# Clamped-ion and internal-strain parts of the wurtzite piezoelectric constants

## Statement

Let a wurtzite nitride have basal lattice constant $a$ and internal parameter $u$. Its axial piezoelectric constants are

$$
e_{3j}=e_{3j}^{(0)}+\frac{4eZ}{\sqrt3\,a^{2}}\,\frac{\partial u}{\partial\varepsilon_j},\qquad j=1,3. \tag{1}
$$

Here $e>0$ without indices is the elementary charge, and $e_{3j}^{(0)}$ is the clamped-ion constant, taken at fixed $u$. The number $Z$ is the axial Born charge of the sublattice whose motion along $+z$ increases $u$. With $u$ measured from metal to nitrogen along $+z$, this is the nitrogen charge, $Z=Z_{\rm N}=-Z_{\rm M}$.

If $K$ is the stiffness of the cell energy against $u$, and $L_j$ its mixed derivative with respect to $u$ and $\varepsilon_j$, then

$$
\frac{\partial u}{\partial\varepsilon_j}=-\frac{L_j}{K},\qquad
e_{3j}=e_{3j}^{(0)}-\frac{4eZ}{\sqrt3\,a^{2}}\,\frac{L_j}{K}. \tag{2}
$$

## Conventions and premises

**Geometry.** The $z$ axis lies along $c$ and points from a metal atom to the nitrogen atom bonded to it along the axis. In fractional coordinates the metal atoms sit at $(1/3,2/3,0)$ and $(2/3,1/3,1/2)$, and the nitrogen atoms at $(1/3,2/3,u)$ and $(2/3,1/3,1/2+u)$. The axial bond length is $uc$.

**Strain.** The strains $\varepsilon_1,\varepsilon_2,\varepsilon_3$ are relative extensions along the fixed axes $x,y,z$. Shear strains are zero. The derivative $\partial/\partial\varepsilon_1$ holds $\varepsilon_2$ and $\varepsilon_3$ fixed.

**Piezoelectric constant.** The crystal is an insulator at zero macroscopic electric field. Let $A_0$ be the basal area of the unstrained cell and $A=(1+\varepsilon_1)(1+\varepsilon_2)A_0$ that of the strained cell. The proper constants are defined through the polarisation charge referred to the unstrained area:

$$
p_3=\frac{A}{A_0}P_3,\qquad e_{3j}=\frac{dp_3}{d\varepsilon_j}\bigg|_{\varepsilon=0}. \tag{3}
$$

The total derivative follows the relaxed atoms. The bulk polarisation $P_3$ is defined up to integer multiples of $e/A$. Hence $p_3$ is defined up to multiples of the constant $e/A_0$, and its derivative does not depend on the branch.

**Born charge.** If sublattice atom $\kappa$ in every cell moves by $\delta z_\kappa$ at fixed strain and zero field, then $\delta P_3=(e/\Omega)Z_\kappa\,\delta z_\kappa$, where $\Omega$ is the cell volume.

**Stability.** The unstrained crystal is at equilibrium, and its energy is a smooth function with a positive-definite second derivative in the internal coordinates, rigid translations removed. All results are of first order in strain.

## Proof

### Step 1: one internal coordinate suffices

Wurtzite has a twofold screw axis along $z$, which exchanges the two metal–nitrogen pairs. The strains considered preserve this symmetry. Stability makes the linear response unique, so the relaxed crystal preserves it too. Both pairs therefore keep a common value of $u$.

A strain with $\varepsilon_1\ne\varepsilon_2$ can also displace the sublattices in the basal plane. Let $\mathbf v$ be such a displacement. A term linear in $\mathbf v$ in $P_3$, or a term $\delta u\,\mathbf g\cdot\mathbf v$ in the energy, must be unchanged by the threefold rotation $R$ of the unstrained crystal. Averaging over the three rotations gives

$$
\tfrac13\,\mathbf g\cdot(1+R+R^2)\mathbf v=0,
$$

because $1+R+R^2=0$ in the plane. Basal displacements thus affect neither $P_3$ nor $u$ at first order.

The same average applied to the in-plane strain tensor gives

$$
\frac13\sum_{n=0}^{2}R^n
\begin{pmatrix}\varepsilon_1&0\\0&\varepsilon_2\end{pmatrix}
(R^n)^{T}
=\frac{\varepsilon_1+\varepsilon_2}{2}
\begin{pmatrix}1&0\\0&1\end{pmatrix}.
$$

Linear responses of $u$ and $p_3$ therefore contain the in-plane strains through $\varepsilon_1+\varepsilon_2$.

### Step 2: separate the two parts

By Step 1, $p_3$ can be written to first order as a function of the strains and $u$. The chain rule applied to (3) gives

$$
e_{3j}=
\underbrace{\frac{\partial p_3}{\partial\varepsilon_j}\bigg|_u}_{e_{3j}^{(0)}}
+\frac{\partial p_3}{\partial u}\bigg|_{\varepsilon}
\frac{\partial u}{\partial\varepsilon_j}. \tag{4}
$$

Since basal displacements do not affect $p_3$ at first order, the first term can be evaluated with all fractional coordinates held fixed. The nuclei then follow the homogeneous strain while the electrons adjust. This defines the clamped-ion part. The second term is the internal-strain part.

### Step 3: evaluate the internal charge response

The basal lattice vectors have length $a$ and enclose an angle of two thirds of $\pi$. Hence

$$
A_0=\frac{\sqrt3}{2}a^2,\qquad \Omega_0=A_0c=\frac{\sqrt3}{2}a^2c .
$$

Raising $u$ by $\delta u$ at fixed strain moves both nitrogen atoms of the cell by $c\,\delta u$ relative to the metal atoms. The screw symmetry gives the two nitrogen atoms the same axial charge $Z_{\rm N}$, and the two metal atoms the same charge $Z_{\rm M}$. A rigid translation of the neutral crystal leaves $p_3$ unchanged, so

$$
2Z_{\rm M}+2Z_{\rm N}=0 .
$$

The response is therefore independent of which sublattice is held at rest. At zero strain $p_3=P_3$, and

$$
\delta p_3=\frac{2eZ_{\rm N}\,c\,\delta u}{\Omega_0}
=\frac{2eZ_{\rm N}}{A_0}\,\delta u
=\frac{4eZ_{\rm N}}{\sqrt3\,a^2}\,\delta u. \tag{5}
$$

The factor 2 counts the two pairs in the cell, and $c$ cancels. Inserting (5) into (4) proves (1) with $Z=Z_{\rm N}$. In terms of the metal charge, the same term is $-4eZ_{\rm M}/(\sqrt3a^2)\,\partial u/\partial\varepsilon_j$.

### Step 4: find the internal displacement

Let $W$ be the energy per four-atom cell at zero macroscopic field. Equilibrium removes the term linear in $\delta u$ at zero strain. With Step 1, the terms containing $\delta u$ are, to second order,

$$
W_u=\frac K2(\delta u)^2+
\delta u\left[L_1(\varepsilon_1+\varepsilon_2)+L_3\varepsilon_3\right],
\qquad K>0.
$$

Setting the derivative with respect to $\delta u$ to zero gives

$$
K\,\delta u+L_1(\varepsilon_1+\varepsilon_2)+L_3\varepsilon_3=0,
$$

and hence

$$
\delta u=-\frac{L_1(\varepsilon_1+\varepsilon_2)+L_3\varepsilon_3}{K}.
$$

Differentiation with respect to $\varepsilon_j$ yields (2). $\blacksquare$

## Consequences

**Equal biaxial strain.** For $\varepsilon_1=\varepsilon_2=\varepsilon$ and $\varepsilon_3=0$, the result of Step 4 gives $du/d\varepsilon=2\,\partial u/\partial\varepsilon_1$. A slope of $u$ obtained from equal biaxial strain must be halved before it enters (1).

**Improper constants.** Differentiating $P_3$ itself instead of $p_3$ gives, from (3),

$$
\frac{dP_3}{d\varepsilon_1}=e_{31}-P_3,\qquad
\frac{dP_3}{d\varepsilon_3}=e_{33}.
$$

The difference in the first relation belongs to the clamped-ion part. The internal-strain part is the same under both definitions.

**Rigid point ions.** If each atom carries a fixed point charge equal to its Born charge, the cell dipole along $z$ is $2eZ_{\rm N}uc(1+\varepsilon_3)$, up to the choice of branch. Division by the strained volume and use of (3) give $p_3=2eZ_{\rm N}u/A_0$. This is independent of strain at fixed $u$, so $e_{3j}^{(0)}=0$ in that model. A nonzero proper clamped-ion constant therefore expresses a departure from rigid point ions.

**Softening.** Let $K$ fall from $K_{\rm h}$ to $K_{\rm h}/\eta$ with $\eta>1$, while $a$, $Z$, $L_j$ and $e_{3j}^{(0)}$ stay fixed. If $i_j$ is the internal-strain part at $K_{\rm h}$, equation (2) multiplies it by $\eta$. The ratio of the total constants is

$$
\frac{e_{3j}^{(0)}+\eta i_j}{e_{3j}^{(0)}+i_j}
=\eta+(1-\eta)\frac{e_{3j}^{(0)}}{e_{3j}^{(0)}+i_j}. \tag{6}
$$

When the clamped-ion part and the total at $K_{\rm h}$ have opposite signs, the last term is positive. The total then grows by a factor larger than $\eta$.

## Numerical illustration: a softened ScAlN model

Consider Sc$_x$Al$_{1-x}$N with $x=$ 0.4, represented by a mean-site wurtzite crystal. Every metal site has the same averaged properties, and all metal atoms move together. Since polarisation is linear in the displacements, the mean metal charge is

$$
Z_{\rm M}=xZ_{\rm Sc}+(1-x)Z_{\rm Al}.
$$

All material parameters below are assumed, and the results belong to this model:

- The axial Born charges are $Z_{\rm Sc}=$ 2.9 and $Z_{\rm Al}=$ 2.5, and the lattice constant is $a=$ 3.3 Å.
- The coupling energies per cell are $L_3=$ 100 eV and $L_1=$ −40 eV.
- The softened stiffness is $K=$ 300 eV per cell. A stiffer comparison model has $K_{\rm h}=$ 600 eV, with all other parameters unchanged.
- The proper clamped-ion constants are $e_{33}^{(0)}=$ −0.4 C/m² and $e_{31}^{(0)}=$ 0.3 C/m².

The mean charges are $Z_{\rm M}=$ 2.66 and $Z_{\rm N}=$ −2.66. Equation (5) gives the prefactor $4eZ_{\rm N}/(\sqrt3a^2)=$ −9.04 C/m². The remaining results follow from (2):

| Quantity | $j=3$ | $j=1$ |
|---|---:|---:|
| $\partial u/\partial\varepsilon_j$, softened | −0.333 | 0.133 |
| Internal-strain part, softened (C/m²) | 3.01 | −1.21 |
| Total $e_{3j}$, softened (C/m²) | 2.61 | −0.905 |
| Total $e_{3j}$, stiffer model (C/m²) | 1.11 | −0.303 |
| Ratio of totals, softened to stiffer | 2.36 | 2.99 |

Under axial extension $u$ decreases: nitrogen moves towards $-z$ relative to the homogeneously strained position. Its negative Born charge makes the contribution to $e_{33}$ positive. Under in-plane extension $u$ increases, and the contribution to $e_{31}$ is negative.

The softening factor is $\eta=$ 2. Both total constants grow by more than this factor, as (6) requires, because each clamped-ion part opposes the corresponding total in the stiffer model.

The plot below shows the ratio (6) for both constants as $K$ falls from $K_{\rm h}=$ 600 eV to 300 eV, with all other parameters fixed at the values listed above. Both totals rise faster than the internal-strain part alone, which grows as $\eta$, and $e_{31}$ has the larger relative increase.

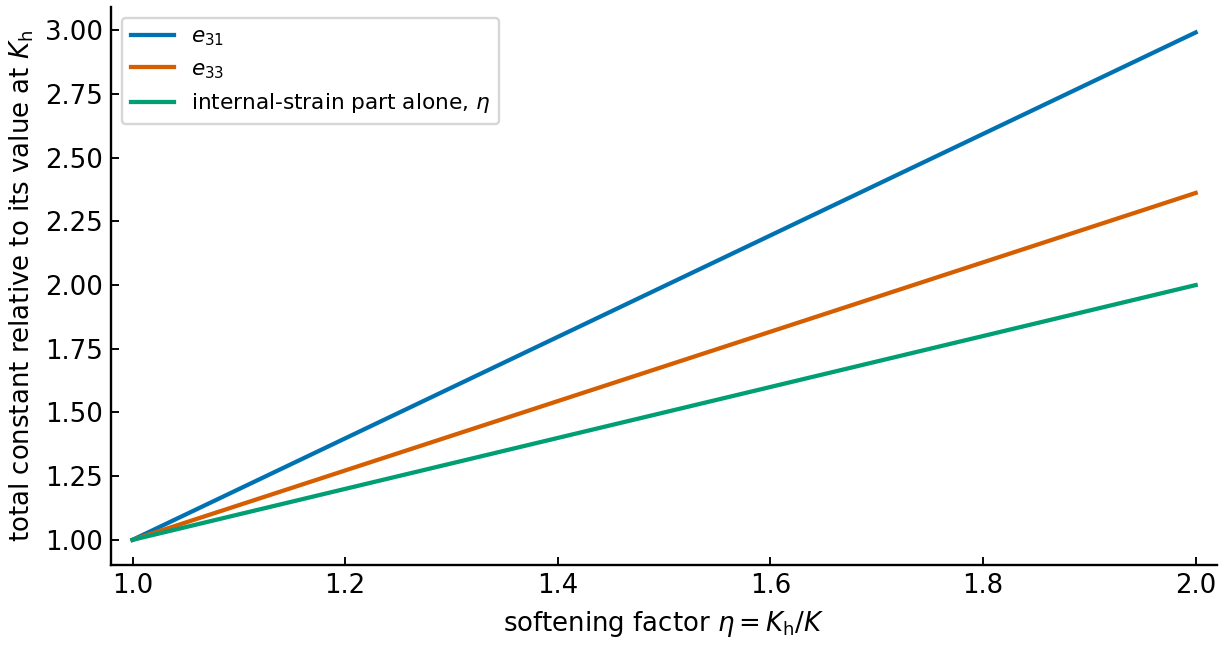

